# The price of a contact

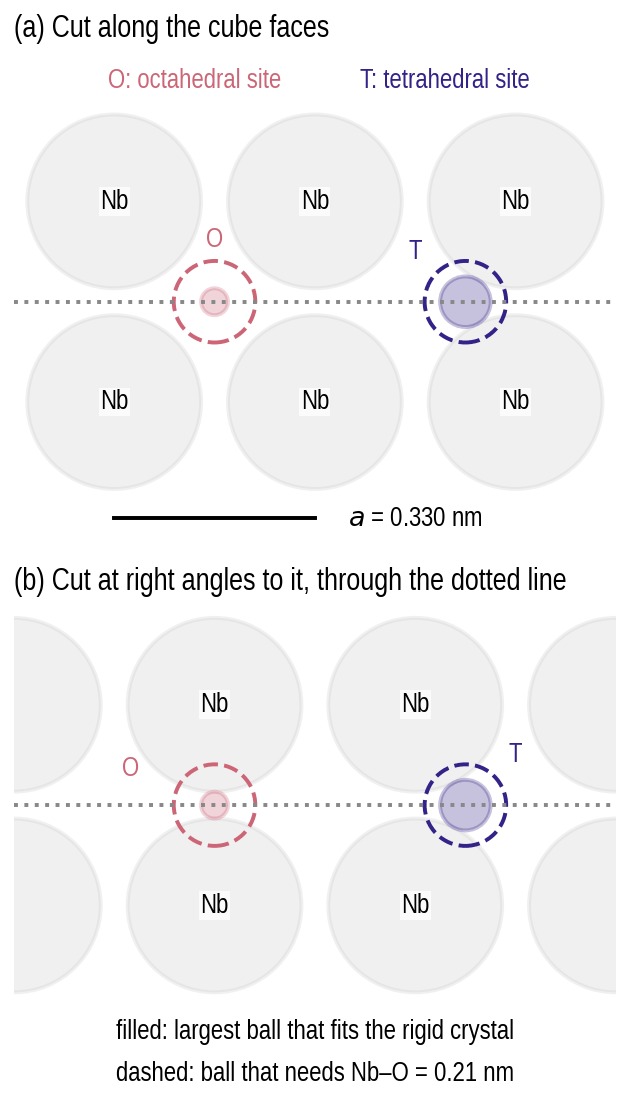

The two perpendicular cuts show body-centred cubic niobium as touching rigid spheres. Oxygen is the dashed ball. Wherever it overlaps a niobium sphere, that atom must move radially outward until the two just touch.

## Exercise

1. For each site, find how many Nb atoms must move and how far, in units of $a$.
2. Hold each Nb atom by its own spring of constant $k$. Which site costs less?
3. Now let the neighbours share the strain, so that $E_O=K_Ou_O^2$ and $E_T=K_Tu_T^2$, where $u$ is the displacement of each overlapped atom. Which values of $K_T/K_O$ reverse your verdict?

## Solution

**1.** Panel (a) alone misleads: there the dashed ball at O clears all four Nb atoms. Panel (b) shows the two it hits. At T it hits two atoms in each cut, four in all.

The filled ball already touches these close neighbours, so the displacement is the width of the ring between filled and dashed circles: $u_O\approx0.14a$ and $u_T\approx0.08a$.

**2.** The energies are

$$E_O=2\cdot\tfrac12k(0.14a)^2\approx0.020\,ka^2,$$

$$E_T=4\cdot\tfrac12k(0.08a)^2\approx0.013\,ka^2.$$

The tetrahedral site is cheaper, although twice as many atoms move.

**3.** The octahedral site wins if

$$\frac{K_T}{K_O}>\left(\frac{0.14}{0.08}\right)^2\approx3.$$

Independent springs give 2. Relaxing the lattice with a Finnis–Sinclair potential gives about 2.5 for small displacements, still too little.

At the full displacements, however, the same potential gives 0.66 eV for O and 0.76 eV for T. The order flips mainly because the Nb–Nb bond across O is stretched to 0.42 nm, where the potential's pair term is cut off. So narrow a verdict, resting on a cutoff, cannot explain why oxygen in real niobium occupies octahedral sites. Contact strain leaves the question open; the Nb–O bonds must enter the comparison.